\section*{A compensation line made by fitting errors: solution key}

\subsection*{Problem (20 marks)}

A ligand-exchange step on a model gate oxide obeys $k=A\,e^{-E/(RT)}$ with a single true pair $(E,\ln A)$. In each experiment $k$ is measured once at $T_1=420$ K and once at $T_2=570$ K, and a straight Arrhenius line is fitted to the two values of $\ln k$. The experiment is then repeated. Every measured $\ln k$ carries an independent error that equals $+s$ or $-s$ with equal probability. The assumed model parameters are $E=80$ kJ/mol, $\ln A=18$ and $s=0.1$.

\begin{enumerate}
\item[(a)] Find the fitted pair $(\hat E,\ln\hat A)$ for each possible outcome. (5 marks)
\item[(b)] Regress $\ln\hat A$ on $\hat E$ and find the false isokinetic temperature. (5 marks)
\item[(c)] Find the correlation coefficient, and the temperature obtained when $\hat E$ is regressed on $\ln\hat A$ instead. (4 marks)
\item[(d)] Prove the result of (b) for $n$ temperatures, and evaluate it for six temperatures spaced by 30 K from 420 K to 570 K. (6 marks)
\end{enumerate}

\textbf{Conventions.} Inside logarithms, $k$ and $A$ are numerical values in s$^{-1}$. $E$ is a molar energy and $R$ the gas constant. Angle brackets denote the mean over the distribution of repeated experiments. Further,
\begin{equation}
x_i=\frac{1}{RT_i},\qquad \bar x=\frac{x_1+x_2}{2},\qquad \Delta=x_1-x_2>0 .
\end{equation}

\subsection*{Solution (a)}

The measured values are $y_i=\ln A-Ex_i+\varepsilon_i$ with $\varepsilon_i=\pm s$. Two points fix the line, so the least-squares fit passes through both:
\begin{equation}
\hat E=\frac{y_2-y_1}{\Delta},\qquad \ln\hat A=y_1+\hat E x_1 .
\end{equation}
Write $\delta E=\hat E-E$ and $\delta a=\ln\hat A-\ln A$. Inserting $y_i$ and using $x_1=\bar x+\Delta/2$ gives
\begin{equation}
\delta E=\frac{\varepsilon_2-\varepsilon_1}{\Delta},\qquad
\delta a=\varepsilon_1+x_1\,\delta E=\frac{\varepsilon_1+\varepsilon_2}{2}+\bar x\,\delta E .
\end{equation}
The second relation separates the error of the mean height of the line from the error of its slope.

The temperatures give $x_1=0.2864$ mol/kJ, $x_2=0.2110$ mol/kJ and $\Delta=0.07536$ mol/kJ. The four equally likely outcomes are

\begin{center}
\begin{tabular}{cccccc}
$\varepsilon_1$ & $\varepsilon_2$ & $\delta E$ & $\delta a$ & $\hat E$ (kJ/mol) & $\ln\hat A$\\
\hline
$+s$ & $+s$ & $0$ & $+s$ & 80.00 & 18.10\\
$+s$ & $-s$ & $-2s/\Delta$ & $-2s\bar x/\Delta$ & 77.35 & 17.34\\
$-s$ & $+s$ & $+2s/\Delta$ & $+2s\bar x/\Delta$ & 82.65 & 18.66\\
$-s$ & $-s$ & $0$ & $-s$ & 80.00 & 17.90
\end{tabular}
\end{center}

\subsection*{Solution (b)}

The regression of $\ln\hat A$ on $\hat E$ minimises $\langle(\delta a-c-\beta\,\delta E)^2\rangle$ over $c$ and $\beta$. Since $\langle\delta E\rangle=\langle\delta a\rangle=0$, the minimum has $c=0$ and
\begin{equation}
\beta=\frac{\langle\delta a\,\delta E\rangle}{\langle\delta E^2\rangle},\qquad
\langle\delta E^2\rangle=\frac{2s^2}{\Delta^2}.
\end{equation}
The height error does not contribute to the numerator, because
\begin{equation}
\left\langle\frac{\varepsilon_1+\varepsilon_2}{2}\,\frac{\varepsilon_2-\varepsilon_1}{\Delta}\right\rangle
=\frac{\langle\varepsilon_2^2\rangle-\langle\varepsilon_1^2\rangle}{2\Delta}=0 .
\end{equation}
What remains is $\langle\delta a\,\delta E\rangle=\bar x\langle\delta E^2\rangle$. Therefore
\begin{equation}
\beta=\bar x=\frac12\left(\frac1{RT_1}+\frac1{RT_2}\right)=0.2487\ \mathrm{mol/kJ}.
\end{equation}
The regression line is $\ln\hat A=\ln A+\bar x(\hat E-E)$. A pair on this line predicts, at temperature $T$,
\begin{equation}
\ln k(T)=\ln A-\bar xE+\hat E\left(\bar x-\frac1{RT}\right).
\end{equation}
The prediction is independent of $\hat E$ when $1/(RT)=\bar x$. This defines the false isokinetic temperature
\begin{equation}
T_{\mathrm{iso}}=\frac{1}{R\bar x}=\frac{2T_1T_2}{T_1+T_2}=483.6\ \mathrm{K},
\end{equation}
the harmonic mean of the two measured temperatures. It contains none of $E$, $A$ and $s$. All four experiments share one true pair $(E,\ln A)$, so the line carries no information about a variation of the reaction.

Two of the four fitted pairs lie on the rising regression line, on either side of the true pair, while the other two lie directly above and below the true pair. The plot shows $\ln\hat A$ against $\hat E$ for the four outcomes of (a), with $T_1=420$ K, $T_2=570$ K, $E=80$ kJ/mol, $\ln A=18$ and $s=0.1$ held fixed.

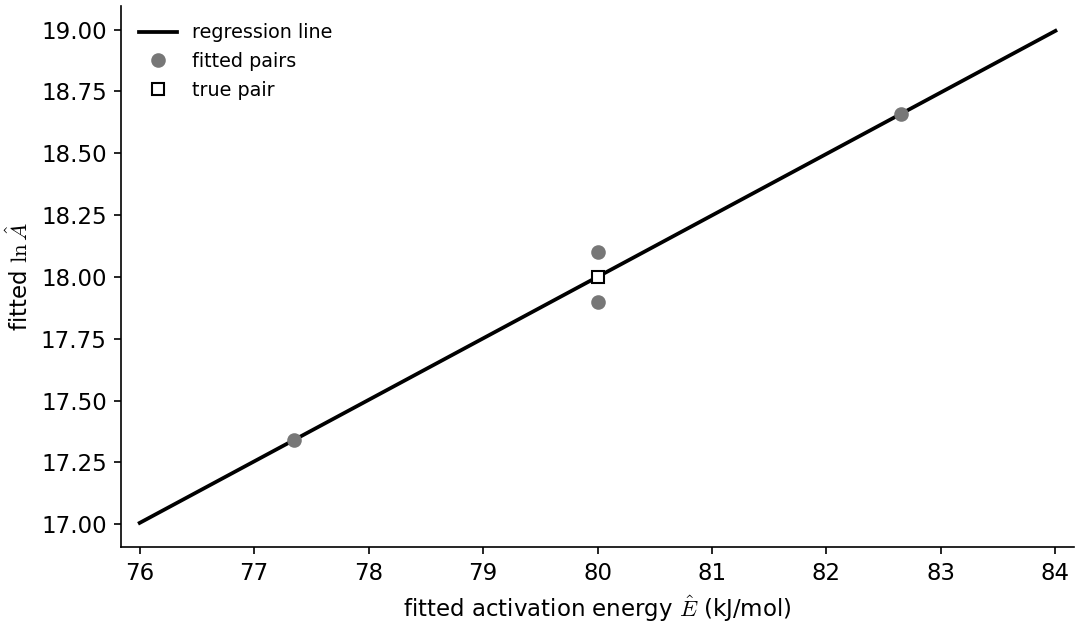

\subsection*{Solution (c)}

The height and slope errors are uncorrelated, so their contributions to the variance of $\delta a$ add:
\begin{equation}
\langle\delta a^2\rangle=\frac{s^2}{2}+\bar x^2\,\frac{2s^2}{\Delta^2}.
\end{equation}
The squared correlation coefficient is
\begin{equation}
r^2=\frac{\langle\delta a\,\delta E\rangle^2}{\langle\delta a^2\rangle\langle\delta E^2\rangle}
=\frac{\bar x^2}{\bar x^2+\Delta^2/4}
=\frac{(x_1+x_2)^2}{2(x_1^2+x_2^2)} .
\end{equation}
The error size $s$ cancels. Numerically $r=0.9887$; the positive root applies because $\beta>0$.

Regressing $\hat E$ on $\ln\hat A$ gives the slope $\beta'=\langle\delta a\,\delta E\rangle/\langle\delta a^2\rangle=r^2/\bar x$. Drawn with $\ln\hat A$ against $\hat E$, this line has slope $1/\beta'$, and its isokinetic temperature is
\begin{equation}
T'_{\mathrm{iso}}=\frac{\beta'}{R}=r^2\,T_{\mathrm{iso}}=472.8\ \mathrm{K}.
\end{equation}
Since $r^2<1$, this lies below the harmonic mean. The harmonic-mean result therefore belongs to the regression of $\ln\hat A$ on $\hat E$.

\subsection*{Solution (d)}

Take $n\ge2$ fixed temperatures, not all equal, and independent errors $\varepsilon_i$ with zero mean and equal variance $\sigma^2$. Let $\bar x$, $\bar y$ and $\bar\varepsilon$ now be means over the $n$ points, and let $S=\sum_i(x_i-\bar x)^2$. The unweighted least-squares fit is
\begin{equation}
\hat E=-\frac1S\sum_{i=1}^n(x_i-\bar x)\,y_i,\qquad \ln\hat A=\bar y+\hat E\bar x .
\end{equation}
Subtracting the true values leaves
\begin{equation}
\delta E=-\frac1S\sum_{i=1}^n(x_i-\bar x)\,\varepsilon_i,\qquad \delta a=\bar\varepsilon+\bar x\,\delta E .
\end{equation}
Independence and equal variances give
\begin{equation}
\langle\bar\varepsilon\,\delta E\rangle=-\frac{\sigma^2}{nS}\sum_{i=1}^n(x_i-\bar x)=0,\qquad
\langle\delta E^2\rangle=\frac{\sigma^2}{S}.
\end{equation}
Hence, as in (b),
\begin{equation}
\beta=\bar x=\frac1n\sum_{i=1}^n\frac1{RT_i},\qquad
T_{\mathrm{iso}}=\frac{n}{\sum_{i=1}^n 1/T_i}.
\end{equation}
With $\langle\bar\varepsilon^2\rangle=\sigma^2/n$, the correlation follows from $r^2=\bar x^2/(\bar x^2+S/n)$.

\textbf{Comparison with the two-point model.} For $n=2$, $S=\Delta^2/2$ and $\sigma^2=s^2$. The general expressions then reduce to $\langle\delta E^2\rangle=2s^2/\Delta^2$ and to the values of $\beta$ and $r^2$ found above. The four outcomes thus reproduce the general statement without approximation.

\textbf{Six temperatures.} The general formula gives $T_{\mathrm{iso}}=489.7$ K. This is higher than the two-point value of 483.6 K because the four inner temperatures now enter the harmonic mean.

\textbf{Finite number of repeats.} The slope $\beta$ refers to the full distribution of fits. For $N$ repeats with sample variance $\mathrm{var}_N(\delta E)>0$, the relation $\delta a=\bar\varepsilon+\bar x\,\delta E$ gives the sample slope
\begin{equation}
\beta_N=\bar x+\frac{\mathrm{cov}_N(\bar\varepsilon,\delta E)}{\mathrm{var}_N(\delta E)} .
\end{equation}
If the repeats are independent and identically distributed, the law of large numbers takes the numerator to zero and the denominator to $\sigma^2/S$, so $\beta_N\to\bar x$ as $N\to\infty$.